# One GaAs exciton on coarser and coarser meshes

Follow a single 1s exciton from $N=560$ to $N=100$ on an $N\times N\times N$ mesh of $\mathbf k$ points. The model has one isotropic, parabolic electron–hole pair and constant electronic screening. Its exciton radius is $a^*$, and its exact binding energy, Ry\*, is the dotted line in (a), not the measured value.

**1. How much room does the exciton have at each end of the journey?**

A mesh of spacing $x/a^*$ repeats the exciton in supercells of edge scale $2\pi a^*/x$. At the leftmost pair of points in (a), $x\approx0.4$ gives about $16a^*$. At the rightmost, $x\approx2.2$ gives about $2.9a^*$. A free 1s exciton has root-mean-square radius $\sqrt3\,a^*$, so twice that radius, $3.5a^*$, no longer fits.

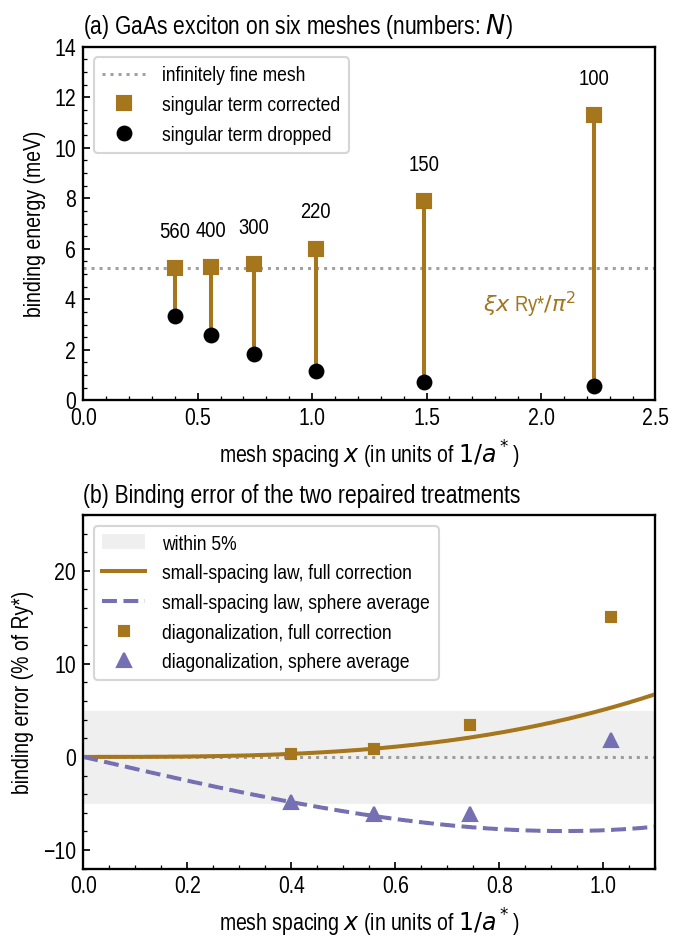

**2. Does the exciton change between a black circle and the square above it?**

No. The correction replaces the singular Coulomb element at zero momentum transfer by the same finite number at every mesh point. That shifts all energies equally and leaves the wavefunction untouched. The olive stick is therefore pure shift, $\xi x\,\mathrm{Ry}^*/\pi^2$, where $\xi=9.07$ is a constant of the mesh lattice. At $N=100$ it makes up nearly the whole height of the square: that large "binding" is mostly Coulomb energy of the supercell.

**3. Why do the circles level off towards the right?**

In units of Ry\*, kinetic energies on the mesh grow as $x^2$, but Coulomb couplings only as $x$. The exciton therefore retreats into the single point $\mathbf k=0$, and its relative wavefunction spreads almost evenly over the supercell. With the singular term dropped, the remaining binding comes from second order:

$$\frac{(\text{coupling})^2}{\text{kinetic energy}}\sim\frac{x^2}{x^2}.$$

The spacing cancels. The circles approach a plateau at $0.0745\,\mathrm{Ry}^*\approx0.39$ meV, so small changes between coarse meshes can signal a lost exciton rather than a converged one.

**4. In (b), what holds the triangles at $x\approx0.56$ and $0.74$ level?**

The sphere average uses a smaller constant, $D=7.80$, in place of $\xi$. Each triangle must then lie below its square by

$$\frac{\xi-D}{\pi^2}\,x\approx0.13\,x,$$

or $13x$ percentage points. Between these two meshes that gap widens by about $13\times0.18\approx2.3$ points. Compare this with the rise of the squares over the same interval: the two nearly cancel, and the triangles stand still outside the grey band.

One mesh coarser, at $x\approx1.0$, the squares' error has outrun the gap. Subtract 13 points from the square there and you land on the triangle, now inside the band. Its accuracy is a cancellation, which refining the mesh to $x\approx0.74$ destroys.